\section*{Bond volume of a conical square-well site and the dimerisation law}

A hard sphere with one small attractive patch can bind one partner and no more, so a fluid of such spheres is a mixture of monomers and dimers. This page derives the geometric condition for single bonding, the bond volume $\Delta$ that measures the strength of association, and the fraction $X$ of molecules left unbonded at number density $\rho$. It then applies the results to a one-site model of steam.

\subsection*{1. Model and premises}

The fluid consists of $N$ identical rigid molecules in a periodic volume $V$ at temperature $T$. We write $\rho=N/V$ and $\beta=1/(k_BT)$. The density $\rho$ counts all molecules, bonded or not. Molecule $i$ has its centre at $\mathbf r_i$ and carries one site, whose direction is the unit vector $\mathbf e_i$. For a pair, let $\mathbf r_{ij}=\mathbf r_j-\mathbf r_i$, with length $r_{ij}$ and direction $\hat{\mathbf r}_{ij}$, and define
\begin{equation}
\cos\theta_i=\mathbf e_i\cdot\hat{\mathbf r}_{ij},\qquad
\cos\theta_j=-\mathbf e_j\cdot\hat{\mathbf r}_{ij}.
\end{equation}
Each angle is zero when the site points straight at the other molecule. The premises are the following.

\begin{enumerate}
\item[P1.] The molecules obey classical statistical mechanics, their energy is a sum of pair terms, and the fluid is homogeneous and isotropic. Results are taken in the limit $N\to\infty$ at fixed $\rho$.

\item[P2.] The pair energy is $u=u_R+u_A$. The reference part $u_R$ is that of hard spheres of diameter $\sigma$: infinite for $r_{ij}<\sigma$ and zero otherwise. The site part is a conical square well of depth $\epsilon>0$, range $r_c>\sigma$ and half-angle $0<\theta_c<\pi/2$:
\begin{equation}
u_A(i,j)=
\begin{cases}
-\epsilon, & \sigma\le r_{ij}<r_c,\ \ \theta_i<\theta_c,\ \ \theta_j<\theta_c,\\
0, & \text{otherwise}.
\end{cases}
\label{eq:well}
\end{equation}
The range is measured from centre to centre. We also use the reduced range $\lambda=r_c/\sigma$ and the width $w=r_c-\sigma$.

\item[P3.] The cone is so small that a site cannot hold two partners at once. Section 2 turns this into inequalities for $r_c$ and $\theta_c$.

\item[P4.] In averages over the reference fluid, pairs that have no molecule in common are treated as statistically independent. This is the approximation of Wertheim's first-order perturbation theory; its precise form is given in Section 3.

\item[P5.] For the closed form of $\Delta$, the well is narrow: $r^2g(r)$ is replaced across the well by its value at contact, where $g(r)$ is the radial distribution function of the hard-sphere fluid at density $\rho$.
\end{enumerate}

\subsection*{2. The condition for single bonding}

Suppose that molecules $j$ and $k$ both lie in the well of molecule $i$. Their distances $a$ and $b$ from the centre of $i$ lie between $\sigma$ and $r_c$. Their directions from $i$ each make an angle smaller than $\theta_c$ with $\mathbf e_i$, so by the triangle inequality on the unit sphere the angle $\gamma$ between these directions is smaller than $2\theta_c$. The cosine decreases on $[0,\pi]$, and the law of cosines gives
\begin{equation}
r_{jk}^2=a^2+b^2-2ab\cos\gamma
<D(a,b)\equiv a^2+b^2-2ab\cos2\theta_c .
\label{eq:cosines}
\end{equation}
If $D\le\sigma^2$ over the whole square $\sigma\le a,b\le r_c$, then $r_{jk}<\sigma$: the two partners overlap and the configuration has zero Boltzmann weight.

At fixed $b$ the function $D$ is convex in $a$, because $\partial^2D/\partial a^2=2$, and the same holds with $a$ and $b$ exchanged. A convex function on an interval takes its largest value at an end point. Applying this to each variable in turn places the maximum of $D$ at a corner of the square. The corner values are
\begin{align}
D(\sigma,\sigma)&=4\sigma^2\sin^2\theta_c,\\
D(r_c,r_c)&=4r_c^2\sin^2\theta_c,\\
D(\sigma,r_c)=D(r_c,\sigma)&=\sigma^2+r_c^2-2\sigma r_c\cos2\theta_c .
\end{align}
The first is smaller than the second. Requiring the second and the third to be at most $\sigma^2$ gives
\begin{equation}
\sin\theta_c\le\frac{\sigma}{2r_c}
\qquad\text{and}\qquad
r_c\le2\sigma\cos2\theta_c .
\label{eq:single}
\end{equation}
The first inequality excludes two partners side by side at the outer edge of the well. The second excludes one partner at contact with another farther out.

The two conditions are necessary as well as sufficient. If either fails, $D$ exceeds $\sigma^2$ at one corner. Place $j$ and $k$ just inside opposite sides of the cone, at distances close to those of that corner, and point both of their sites at $i$. By continuity $r_{jk}>\sigma$, so this is an allowed configuration with two bonds on one site.

For short ranges the first condition implies the second. It gives $\cos2\theta_c=1-2\sin^2\theta_c\ge1-1/(2\lambda^2)$, and hence
\begin{equation}
2\cos2\theta_c-\lambda\ \ge\ 2-\frac1{\lambda^2}-\lambda
=\frac{(\lambda-1)(1+\lambda-\lambda^2)}{\lambda^2}.
\end{equation}
The right side is non-negative from $\lambda=1$ up to the positive root of $1+\lambda-\lambda^2$. Premise P3 therefore reduces to
\begin{equation}
\sin\theta_c\le\frac{\sigma}{2r_c}
\qquad\text{for}\qquad
1<\frac{r_c}{\sigma}\le\frac{1+\sqrt5}{2}.
\label{eq:short}
\end{equation}
For longer ranges the same identity gives $2-\lambda<1/\lambda^2$, so the second condition of \eqref{eq:single}, $4\sin^2\theta_c\le2-\lambda$, implies the first, $4\sin^2\theta_c\le1/\lambda^2$. For $r_c\ge2\sigma$ no cone of positive angle satisfies the second.

\subsection*{3. The partition function as a sum over pairings}

Define the Mayer function of the site interaction,
\begin{equation}
f_{ij}=e^{-\beta u_A(i,j)}-1 .
\end{equation}
By \eqref{eq:well} it vanishes outside the well, and inside the well it has the constant value
\begin{equation}
F=e^{\beta\epsilon}-1 .
\end{equation}
With orientations integrated over the normalised measure $d\Omega/4\pi$, the configurational integral is
\begin{equation}
Q=\int\prod_{i=1}^N d^3r_i\,\frac{d\Omega_i}{4\pi}\
\prod_{i<j}e^{-\beta u_R(r_{ij})}\,(1+f_{ij}).
\end{equation}
Let $Q_R$ be the same integral with every $f_{ij}$ set to zero, and let $\langle\cdots\rangle_R$ denote an average in that reference fluid. The kinetic factors of the two partition functions are equal and cancel in the ratio. The Helmholtz energy of association, $A_{\rm as}=A-A_R$, is thus given by
\begin{equation}
e^{-\beta A_{\rm as}}=\frac{Q}{Q_R}
=\Big\langle\prod_{i<j}(1+f_{ij})\Big\rangle_R .
\label{eq:ratio}
\end{equation}

Multiply out the product. Each term is a product of Mayer functions over some set of pairs, and we call each such factor a bond. Consider a term in which two bonds share a molecule, so that it contains $f_{ij}f_{ik}$. Where this product is non-zero, both $j$ and $k$ are in the well of $i$. By P3 they then overlap, and the hard-sphere weight is zero. Every such term drops out of the average. The remaining terms consist of $m$ pairs with no molecule in common, where $0\le m\le N/2$.

To count these terms, write down an ordered list of $2m$ different molecules, which can be done in $N!/(N-2m)!$ ways, and pair the first with the second, the third with the fourth, and so on. Exchanging the two members of a pair, or permuting the $m$ pairs, gives the same term, so the count must be divided by $2^m\,m!$. The molecules are identical, and all terms with the same $m$ have the same average. Hence
\begin{equation}
\frac{Q}{Q_R}=\sum_m\frac{N!}{(N-2m)!\,m!\,2^m}\,
\big\langle f_{12}f_{34}\cdots f_{2m-1,2m}\big\rangle_R .
\label{eq:pairings}
\end{equation}
Up to this point P1 to P3 have been used, with no further approximation.

The average of a single bond is fixed by the pair structure of the reference fluid. The probability density for finding molecule 1 at $\mathbf r_1$ and molecule 2 at $\mathbf r_2$ is $\rho^2g(r_{12})/[N(N-1)]$, and the orientations are uniform and independent because $u_R$ does not involve them. Integration over $\mathbf r_1$ gives a factor $V$, so for large $N$
\begin{equation}
\langle f_{12}\rangle_R=\frac{\Delta}{V},\qquad
\Delta\equiv\int d^3r\;g(r)\,\langle f_{12}\rangle_{\Omega},
\label{eq:def}
\end{equation}
where $\langle\cdots\rangle_\Omega$ is the average over both orientations at fixed separation $\mathbf r$. Equation \eqref{eq:def} defines the bond volume $\Delta$. It has the dimension of volume and depends on temperature through $f_{12}$ and on density through $g$.

Premise P4 is the replacement
\begin{equation}
\big\langle f_{12}f_{34}\cdots f_{2m-1,2m}\big\rangle_R
\ \to\ \left(\frac{\Delta}{V}\right)^m .
\label{eq:factor}
\end{equation}
If the centres were independently distributed, the average would factorise identically, since each factor depends on its own set of variables. For hard spheres, \eqref{eq:factor} keeps the correlation between the two members of each pair and omits the correlations between different pairs.

\subsection*{4. The bond volume}

Fix $\mathbf r$ and take it as the polar axis. The fraction of orientations for which the site of the first molecule points to within $\theta_c$ of this axis is
\begin{equation}
\kappa=\frac1{4\pi}\int_0^{2\pi}d\phi\int_0^{\theta_c}\sin\theta\,d\theta
=\frac{1-\cos\theta_c}{2}.
\end{equation}
The same fraction applies to the second molecule, with the axis reversed. The two orientations are independent, so $\langle f_{12}\rangle_\Omega=\kappa^2F$ for $\sigma\le r<r_c$ and zero elsewhere. With $d^3r=4\pi r^2dr$ and $4\pi\kappa^2=\pi(1-\cos\theta_c)^2$, the definition \eqref{eq:def} becomes
\begin{equation}
\Delta=\pi(1-\cos\theta_c)^2\left(e^{\beta\epsilon}-1\right)
\int_\sigma^{r_c}r^2g(r)\,dr .
\label{eq:general}
\end{equation}
This form holds for any width of the well.

Let $g(\sigma)$ and $g'(\sigma)$ be the value and slope of $g$ as contact is approached from outside. Expanding $r^2g(r)$ about $r=\sigma$ and integrating term by term gives
\begin{equation}
\int_\sigma^{r_c}r^2g(r)\,dr
=\sigma^2g(\sigma)\,w\left[1+\frac{w}{\sigma}
+\frac{w\,g'(\sigma)}{2g(\sigma)}+O(w^2)\right].
\label{eq:expand}
\end{equation}
Premise P5 keeps the leading term. The two first-order corrections are small when $w\ll\sigma$ and $w|g'(\sigma)|\ll g(\sigma)$. The bond volume of a narrow conical well is then
\begin{equation}
\boxed{\ \Delta=\pi\sigma^2(r_c-\sigma)(1-\cos\theta_c)^2\,
g(\sigma)\left(e^{\beta\epsilon}-1\right)\ }
\label{eq:narrow}
\end{equation}
We abbreviate this as $\Delta=K\,g(\sigma)\,F$, with
\begin{equation}
K=\pi\sigma^2w\,(1-\cos\theta_c)^2=4\pi\sigma^2w\,\kappa^2 .
\label{eq:K}
\end{equation}
The geometric factor $K$ is the volume of a thin shell multiplied by the probability that both sites are aligned. The factor $g(\sigma)$ accounts for packing, and $F$ for the depth of the well.

The geometric part of the narrow-well error can be found in closed form. If $g$ is held at its contact value but $r^2$ is integrated in full, the integral in \eqref{eq:general} is $g(\sigma)(r_c^3-\sigma^3)/3$. This exceeds the narrow-well value by the factor
\begin{equation}
C=\frac{r_c^3-\sigma^3}{3\sigma^2(r_c-\sigma)}=\frac{\lambda^2+\lambda+1}{3}.
\label{eq:C}
\end{equation}

\subsection*{5. The dimerisation law}

Inserting \eqref{eq:factor} into \eqref{eq:pairings} gives a sum of positive terms,
\begin{equation}
\frac{Q}{Q_R}=\sum_m t_m,\qquad
t_m=\frac{N!}{(N-2m)!\,m!}\left(\frac{\Delta}{2V}\right)^m .
\label{eq:sum}
\end{equation}
There are at most $N/2+1$ of them, so the logarithm of the sum lies between $\ln t_{\max}$ and $\ln t_{\max}+\ln(N/2+1)$. After division by $N$ the two bounds coincide as $N\to\infty$. The largest term therefore determines the free energy per molecule.

Introduce the fraction of molecules that carry no bond, and the dimensionless strength of association:
\begin{equation}
X=1-\frac{2m}{N},\qquad y=\rho\Delta .
\end{equation}
Stirling's formula, $\ln n!=n\ln n-n+O(\ln n)$, with $N-2m=NX$ and $m=N(1-X)/2$, gives for large $N$
\begin{equation}
\begin{split}
\frac{\ln t_m}{N}={}&\ln N-1-X\left[\ln(NX)-1\right]\\
&-\frac{1-X}{2}\left[\ln\frac{N(1-X)}{2}-1-\ln\frac{\Delta}{2V}\right].
\end{split}
\end{equation}
The terms in $\ln N$ add up to $\tfrac12(1-X)\ln N$, which combines with $\tfrac12(1-X)\ln(\Delta/V)$ to give $\tfrac12(1-X)\ln y$. The factors of 2 inside the logarithms cancel, and the terms without a logarithm add up to $-\tfrac12(1-X)$. Thus $\ln t_m=N\psi$, with
\begin{equation}
\psi(X,y)=-X\ln X-\frac{1-X}{2}\left[\ln\frac{1-X}{y}+1\right].
\label{eq:psi}
\end{equation}
The bond volume is a property of the reference fluid at the total density and does not depend on $m$. We can therefore differentiate at fixed $y$:
\begin{equation}
\frac{\partial\psi}{\partial X}=\frac12\ln\frac{1-X}{yX^2},\qquad
\frac{\partial^2\psi}{\partial X^2}=-\frac1X-\frac1{2(1-X)}<0 .
\end{equation}
The first derivative falls monotonically from $+\infty$ at $X=0$ to $-\infty$ at $X=1$, so $\psi$ has a single maximum. Terms at any other fixed $X$ are exponentially smaller in $N$, and the position of the maximum is also the mean value of $X$. From here on $X$ denotes this value. Setting the first derivative to zero gives
\begin{equation}
1-X=\rho\Delta\,X^2,\qquad\text{or}\qquad X=\frac1{1+\rho\Delta X}.
\label{eq:mass}
\end{equation}
The two roots of this quadratic have the product $-1/y$, so one is negative and is rejected. The positive root is the dimerisation law:
\begin{equation}
\boxed{\ X=\frac{\sqrt{1+4\rho\Delta}-1}{2\rho\Delta}
=\frac{2}{1+\sqrt{1+4\rho\Delta}}\ }
\label{eq:X}
\end{equation}
It rests on P1 to P4, and holds with either \eqref{eq:general} or, under P5, \eqref{eq:narrow} for $\Delta$. The second form shows that $0<X<1$ for every $y>0$. For weak association $X=1-y+2y^2+O(y^3)$, and for strong association $X\sqrt y\to1$.

The number densities of monomers and dimers are $\rho_1=\rho X$ and $\rho_2=\rho(1-X)/2$. In these variables \eqref{eq:mass} is the law of mass action,
\begin{equation}
\frac{\rho_2}{\rho_1^2}=\frac{\Delta}{2},
\label{eq:Kc}
\end{equation}
where the factor $1/2$ comes from the exchange of the two identical members of a pair in \eqref{eq:pairings}. Two different quantities can be called the dimer fraction. The fraction of molecules that belong to dimers is $1-X$. The mole fraction of dimers in the mixture of monomers and dimers is
\begin{equation}
x_2=\frac{\rho_2}{\rho_1+\rho_2}=\frac{1-X}{1+X}.
\label{eq:x2}
\end{equation}

A bond was defined as a factor $f_{ij}$, which has the weight $e^{\beta\epsilon}-1$, whereas a pair inside the well has the Boltzmann weight $e^{\beta\epsilon}$. The two ways of counting are related as follows. If $n$ pairs are inside their wells, the site energy is $-n\epsilon$, so $\langle n\rangle=\partial\ln Q/\partial(\beta\epsilon)$. The term of order $m$ in \eqref{eq:pairings} is proportional to $F^m$, and $\partial\ln F/\partial(\beta\epsilon)=1/(1-e^{-\beta\epsilon})$. The fraction of molecules with a partner inside the well is therefore
\begin{equation}
\frac{2\langle n\rangle}{N}=\frac{1-X}{1-e^{-\beta\epsilon}}
=(1-X)\left(1+\frac1F\right).
\label{eq:count}
\end{equation}
It exceeds $1-X$ by the relative amount $1/F$, which vanishes for a deep well.

\subsection*{6. Free energy and pressure}

To apply \eqref{eq:X} at a given pressure we need the equation of state. At the maximum, \eqref{eq:mass} gives $\ln[(1-X)/y]=2\ln X$. Substituting this into \eqref{eq:psi} and using \eqref{eq:ratio},
\begin{equation}
\frac{\beta A_{\rm as}}{N}=-\psi=\ln X-\frac X2+\frac12 .
\label{eq:free}
\end{equation}
The compressibility factor $Z=\beta p/\rho$ equals $\rho\,\partial(\beta A/N)/\partial\rho$ at fixed temperature. Since $\partial\psi/\partial X=0$ at the maximum, the change of $X$ with density does not contribute to the derivative of $\psi$. What remains is the explicit dependence on $y$, for which \eqref{eq:psi} gives $\partial\psi/\partial y=(1-X)/(2y)$. With $Z_R$ the compressibility factor of the hard spheres,
\begin{equation}
Z=Z_R-\frac{1-X}{2}\left(1+\rho\,\frac{\partial\ln\Delta}{\partial\rho}\right).
\label{eq:Z}
\end{equation}
For $Z_R=1$ and a density-independent $\Delta$ this reduces to $\beta p=\rho(1+X)/2=\rho_1+\rho_2$, the pressure of an ideal mixture of monomers and dimers.

As a last premise, P6, we adopt the Carnahan--Starling contact value for the hard-sphere fluid. In terms of the packing fraction $\eta=\pi\rho\sigma^3/6$, this value and the hard-sphere virial theorem read
\begin{equation}
g(\sigma)=\frac{1-\eta/2}{(1-\eta)^3},\qquad Z_R=1+4\eta\,g(\sigma).
\label{eq:CS}
\end{equation}
In the narrow-well form \eqref{eq:narrow} the density enters through $g(\sigma)$, whose logarithmic derivative with respect to $\eta$ is $3/(1-\eta)-1/(2-\eta)$. Equation \eqref{eq:Z} becomes
\begin{equation}
\frac{\beta p}{\rho}=1+4\eta\,g(\sigma)
-\frac{1-X}{2}\left[1+\frac{\eta\,(5-2\eta)}{(1-\eta)(2-\eta)}\right].
\label{eq:eos}
\end{equation}
Together with \eqref{eq:narrow} and \eqref{eq:X}, this is one equation for $\rho$ at given $p$ and $T$.

\subsection*{7. Illustration: dimers in steam at 450 K}

We represent steam at $T=$ 450 K and $p=$ 0.5 MPa by a homogeneous gas of the model molecules, with one effective site standing for the hydrogen bonding of a water molecule. The assumed parameters are a diameter $\sigma=$ 0.3 nm, a range $r_c=$ 0.315 nm, a half-angle $\theta_c=$ 25$^\circ$ and a depth $\epsilon/k_B=$ 4000 K. All the numbers that follow are results of this model and of these assumed values.

\paragraph{Single bonding.} The reduced range is $\lambda=$ 1.05, which is below $(1+\sqrt5)/2$, so \eqref{eq:short} applies. We have $\sin\theta_c=$ 0.423, which is smaller than $\sigma/(2r_c)=$ 0.476. Premise P3 is satisfied; the largest half-angle allowed at this range is 28.4$^\circ$.

\paragraph{Density-independent factors.} The cone covers a fraction $\kappa=$ 0.0468 of all directions, and \eqref{eq:K} gives $K=$ 0.0372~\AA$^3$. The reduced depth is $\beta\epsilon=$ 8.89, so $F=$ 7250.

\paragraph{Density and bond volume.} An ideal gas of unbonded molecules would have the density $\beta p=$ 0.0805 nm$^{-3}$. Solving \eqref{eq:eos} numerically for the root near this value gives $\rho=$ 0.0810 nm$^{-3}$, or $Z=$ 0.9941. The packing fraction is 0.114\,\% and the contact value is $g(\sigma)=$ 1.0029. Equation \eqref{eq:narrow} then gives $\Delta=$ 0.271 nm$^3$, and the strength of association is $\rho\Delta=$ 0.0219.

\paragraph{Dimer fraction.} The dimerisation law \eqref{eq:X} gives $X=$ 0.9790. Counting pairs inside the well by \eqref{eq:count} would raise the bonded fraction $1-X$ by 0.014\,\% of its value. Keeping the full shell volume multiplies $\Delta$ by $C=$ 1.051, from \eqref{eq:C}, and at the same density gives a bonded fraction of 2.20\,\%. With the narrow-well bond volume \eqref{eq:narrow}, the model steam has $1-X=$ 2.10\,\% of its molecules bound in dimers, which by \eqref{eq:x2} is a dimer mole fraction of $x_2=$ 1.06\,\%.

The plot below places this state on the dimerisation law \eqref{eq:X}, showing $X$, $1-X$ and $x_2$ as functions of $y=\rho\Delta$, the only parameter on which they depend. The model steam, marked at $y=$ 0.0219, lies in the regime of weak association, where $1-X\approx y$ and $x_2\approx y/2$. Half of the molecules are bound at $y=2$, and for strong association the unbonded fraction falls only slowly, as $1/\sqrt y$.

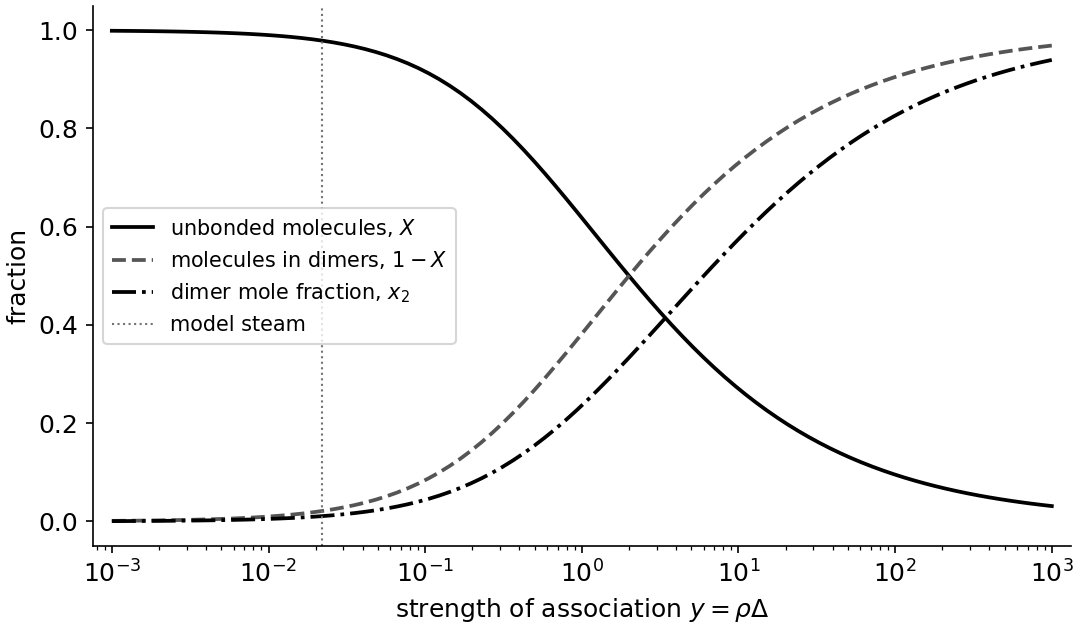

